# Appendix: Parameters of a superconducting Dirac surface from its vortex zero mode

## A.1 Model and data

The top surface of a Bi₂Te₃ film on NbSe₂ is modelled as one isotropic Dirac cone on an infinite plane, with induced s-wave pairing and a vortex of winding number $n$. The vector potential and the Zeeman energy are left out. We use polar coordinates $(r,\theta)$, the Nambu basis $(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)$ with spin quantized along the normal, and Pauli matrices $\sigma$ for spin and $\tau$ for particle and hole. With $\mathbf k=-i\nabla$, the Fu–Kane Hamiltonian is

$$H=(\hbar v\,\mathbf k\cdot\boldsymbol\sigma-\mu)\tau_z+\Delta(r)(\tau_x\cos n\theta+\tau_y\sin n\theta).\tag{A1}$$

We assume the profile $\Delta(r)=\Delta_0\tanh(r/w)$ and define $k_F=\mu/\hbar v$, $\xi=\hbar v/\Delta_0$ and

$$K(r)=\int_0^r\frac{\Delta(r')}{\hbar v}\,dr'=\frac{w}{\xi}\ln\cosh\frac rw .\tag{A2}$$

The unknowns $\Delta_0$, $v$, $\mu$ and $w$ are taken positive. They are to be inferred from the tunnelling data below for a vortex with $n=1$. The data are made for this exercise, so the results describe the model. The zero-bias signal is taken to be proportional to the electron density of the zero mode, and $\rho(r)$ is its spin sum divided by the value at $r=0$. The errors are independent standard deviations; $r_1$ and $r_2$ carry none.

| Datum | Value |
|---|---|
| Gap far from the vortex, $\Delta_0$ | 1.00 ± 0.02 meV |
| First node of the spin-down signal, $r_0$ | 24.0 ± 0.2 nm |
| $\rho_1=\rho(r_1)$ at $r_1$ = 100 nm | 0.0372 ± 0.0004 |
| $\rho_2=\rho(r_2)$ at $r_2$ = 300 nm | 0.00190 ± 0.00004 |
| First excited core level, $E_1$ | 0.092 ± 0.005 meV |

The first four data fix the parameters, and the fifth is kept as a check.

## A.2 Number of zero modes

At $\mu=0$ the operator $\Gamma=\sigma_z\tau_z$ anticommutes with $H$, so zero modes can be chosen with $\Gamma=\pm1$. For $\Gamma=-1$ insert the spinor $(0,\,fe^{-ip\theta},\,-ige^{iq\theta},\,0)$, with real $f(r)$, $g(r)$ and integers $p+q=n-1$. Then $H\Psi=0$ becomes

$$f'-\frac pr f=-\frac{\Delta}{\hbar v}\,g,\qquad g'-\frac qr g=-\frac{\Delta}{\hbar v}\,f .\tag{A3}$$

One solution decays at infinity, with decay length $\xi$. At the origin the two independent solutions start as $f\sim r^p$ and as $g\sim r^q$. If $p,q\ge0$, both are bounded, and the decaying solution is a zero mode. Otherwise consider the consequence of (A3),

$$\left(r^{1-n}fg\right)'=-\frac{\Delta}{\hbar v}\,r^{1-n}\left(f^2+g^2\right).$$

For a bounded, decaying solution with $p$ or $q$ negative, $r^{1-n}fg$ vanishes at both ends, which forces $f=g=0$. This sector therefore holds $n$ modes for $n>0$ and none for $n\le0$. The sector $\Gamma=+1$ obeys the same equations with $n\to-n$. There are thus $|n|$ zero modes, and their numbers $N_\pm$ in the two sectors give the Jackiw–Rossi index $N_+-N_-=-n$.

A nonzero $\mu$ breaks this chiral symmetry. The particle–hole operator $\Xi$, which is complex conjugation followed by $\sigma_y\tau_y$, still anticommutes with $H$. The continuum stays at $|E|\ge\Delta_0$, and discrete levels reach or leave zero in pairs $\pm E$. The number of zero modes is therefore conserved modulo 2, and $n \bmod 2$ of them are protected.

## A.3 Wave function and core levels

For $n=1$ the operator $-i\partial_\theta+(\sigma_z+\tau_z)/2$ commutes with $H$ and has integer eigenvalues $m$. In the sector $m$ take

$$\Psi_m=e^{-K(r)}e^{im\theta}\left(-ie^{-i\theta}J_{m-1},\;J_m,\;-iJ_m,\;e^{i\theta}J_{m+1}\right)^{T},\tag{A4}$$

where the Bessel functions have argument $k_Fr$. The relations $J_m'(x)\pm mJ_m(x)/x=\pm J_{m\mp1}(x)$ make the derivatives of the Bessel spinor cancel the term in $\mu$. The derivative of $e^{-K}$ combines with the pairing term through $J_{m-1}+J_{m+1}=2mJ_m/x$, leaving

$$H\Psi_m=V_m\Psi_m,\qquad V_m=\frac{m\,\Delta(r)}{k_Fr}\,(1-\Gamma).\tag{A5}$$

Since $V_0=0$, the state $\Psi_0$ is a zero mode for any $\mu$. It obeys $\Xi\Psi_0=i\Psi_0$, so $e^{i\pi/4}\Psi_0$ is self-conjugate: a Majorana mode. Its spin-down and spin-up electron densities are proportional to $J_0^2e^{-2K}$ and $J_1^2e^{-2K}$, whence

$$\rho(r)=B(k_Fr)\,e^{-2K(r)},\qquad B=J_0^2+J_1^2 .\tag{A6}$$

For $m\ne0$, $\Psi_m$ is a zero mode of $H-V_m$, and the norm of $V_m$ is at most $2|m|\Delta_0/k_Fw$. Take $k_Fw\gg|m|$ at fixed $s=w/\xi$. First-order perturbation theory in $V_m$ then gives

$$E_m=\frac{4m}{k_F}\,\frac{\int_0^\infty\Delta\,J_m^2\,e^{-2K}\,dr}{\int_0^\infty\left(J_{m-1}^2+2J_m^2+J_{m+1}^2\right)e^{-2K}\,r\,dr}.$$

To leading order each squared Bessel function is replaced by its large-argument average $1/\pi k_Fr$. The levels become $E_m=m\varepsilon$, with

$$\varepsilon=\frac{\Delta_0}{k_Fw}\,G(s)=\frac{\Delta_0^2}{\mu}\,\frac{G(s)}{s},\qquad G(s)=\frac{\int_0^\infty x^{-1}\tanh x\,(\cosh x)^{-2s}\,dx}{\int_0^\infty(\cosh x)^{-2s}\,dx}.\tag{A7}$$

For $w=\xi$ the coefficient of $\Delta_0^2/\mu$ is 0.853.

## A.4 Inversion

Multiplying $\Delta_0$, $v$ and $\mu$ by a common factor leaves $\Psi_0$ unchanged. The spatial data therefore determine the three lengths $1/k_F$, $w$ and $\xi$, and the gap supplies the energy scale.

The node lies at the first zero of $J_0$, so $k_Fr_0$ = 2.405 and $k_F$ = 0.100 nm⁻¹. Equation (A6) then converts the two densities into values of $K$:

$$L_i\equiv K(r_i)=\tfrac12\ln\frac{B(k_Fr_i)}{\rho_i}.\tag{A8}$$

The data give $L_1$ = 0.258 and $L_2$ = 1.213. By (A2), their ratio is independent of $\xi$:

$$\frac{\ln\cosh(r_2/w)}{\ln\cosh(r_1/w)}=\frac{L_2}{L_1}.\tag{A9}$$

To establish uniqueness, define

$$\eta(x)=\frac{x\tanh x}{\ln\cosh x},\qquad \frac1{\eta(x)}=\int_0^1\frac{\tanh xt}{\tanh x}\,dt .$$

The integrand rises with $x$, because $d\ln\tanh x/d\ln x=2x/\sinh2x$ falls. Hence $\eta$ falls monotonically from 2 to 1. With $\eta_i=\eta(r_i/w)$, the logarithmic derivative of the left side of (A9) with respect to $\ln w$ is $\eta_1-\eta_2>0$. The limits $w\to0$ and $w\to\infty$ show that there is one solution when

$$r_2/r_1<L_2/L_1<(r_2/r_1)^2,$$

and none otherwise. The ratio $L_2/L_1$ = 4.70 lies in this interval. Solving (A9) gives $w$, and then

$$\xi=\frac{w}{L_1}\ln\cosh\frac{r_1}{w},\qquad v=\frac{\Delta_0\xi}{\hbar},\qquad \mu=\Delta_0k_F\xi .$$

The values are collected in the table of Section A.5.

Compared with the Bessel factor $B(k_Fr)$ alone, the density $\rho(r)$ of (A6) is lower by $e^{-2K}$, so on the logarithmic axis of the figure the separations of these two curves at $r_1$ and $r_2$ measure $2L_1$ and $2L_2$. The density is drawn for the inferred $k_F$ = 0.100 nm⁻¹, $w$ = 76 nm and $\xi$ = 204 nm, and passes through both data points by construction. A sharp core ($w\to0$) with the same $k_F$ and $\xi$ gives the same decay far from the vortex, but a density lower by a factor that approaches $2^{2w/\xi}$ = 1.7.

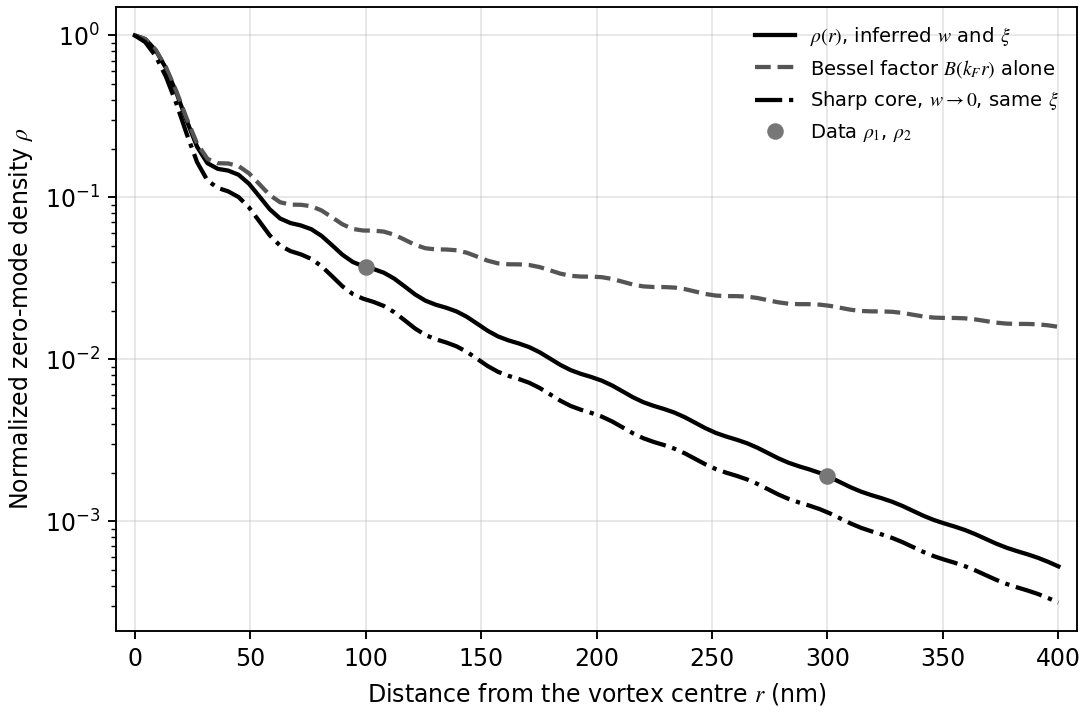

## A.5 Propagation of errors

We work to first order in the errors. From $B'(x)=-2J_1^2(x)/x$ and $\delta\ln k_F=-\delta\ln r_0$, equation (A8) gives

$$\delta\ln L_i=\frac{b_i\,\delta\ln r_0-\tfrac12\,\delta\ln\rho_i}{L_i},\qquad b_i=\frac{J_1^2(k_Fr_i)}{B(k_Fr_i)}.$$

Varying (A2) gives $\delta\ln L_i=(1-\eta_i)\,\delta\ln w-\delta\ln\xi$. The solution of these two equations is

$$\delta\ln w=\frac{\delta\ln L_2-\delta\ln L_1}{\eta_1-\eta_2},\qquad \delta\ln\xi=\frac{(\eta_2-1)\,\delta\ln L_1-(\eta_1-1)\,\delta\ln L_2}{\eta_1-\eta_2}.$$

Here $\eta_1$ = 1.64, $\eta_2$ = 1.21, $b_1$ = 0.024 and $b_2$ = 0.71. The remaining quantities follow from

$$\delta\ln v=\delta\ln\Delta_0+\delta\ln\xi,\qquad \delta\ln\mu=\delta\ln v-\delta\ln r_0,$$

$$\delta\ln\varepsilon=\delta\ln\Delta_0+\delta\ln r_0-(1-\gamma)\,\delta\ln w-\gamma\,\delta\ln\xi,$$

where $\gamma=d\ln G/d\ln s$ equals 0.31 at the inferred $s$ = 0.37.

Each result $y$ thus obeys $\delta\ln y=\sum_jS_j\,\delta\ln d_j$, where $d_j$ runs over $\Delta_0$, $r_0$, $\rho_1$ and $\rho_2$. For independent data with relative standard deviations $u_j$, the relative error of $y$ is $(\sum_jS_j^2u_j^2)^{1/2}$.

| $y$ | Value | $S_{\Delta_0}$ | $S_{r_0}$ | $S_{\rho_1}$ | $S_{\rho_2}$ | Relative error |
|---|---|---|---|---|---|---|
| $w$ | 76 nm | 0 | 1.14 | 4.47 | -0.95 | 5.3 % |
| $\xi$ | 204 nm | 0 | -0.82 | -0.94 | 0.61 | 1.8 % |
| $v$ | 3.10 × 10⁵ m/s | 1 | -0.82 | -0.94 | 0.61 | 2.7 % |
| $\mu$ | 20.4 meV | 1 | -1.82 | -0.94 | 0.61 | 3.0 % |
| $\varepsilon$ | 0.090 meV | 1 | 0.47 | -2.80 | 0.47 | 3.8 % |

The core width is the least well determined of the four parameters, and the largest part of its variance comes from $\rho_1$. The largest part of the variance of $v$ comes from the gap. The errors of $v$ and $\mu$ are correlated: their ratio depends on $r_0$ alone and is known to 0.8 %.

## A.6 Check against the first excited level

The inferred parameters give $k_Fw$ = 7.6, for which we use the leading-order formula (A7). It predicts $\varepsilon$ = 0.090 ± 0.003 meV, where the error is that propagated from the data. The unused datum $E_1$ = 0.092 ± 0.005 meV differs from this by 0.3 combined standard deviations, so the zero-mode profile and the level spacing are consistent with one set of parameters.

The coefficient of $\Delta_0^2/\mu$ in (A7) is here $G(s)/s$ = 1.84. Replacing it by 1 and inferring $\mu$ from $E_1$ would give 11 meV instead of 20 meV. Within this model, a determination of $\mu$ from the level spacing therefore requires the ratio $w/\xi$ as well as the gap.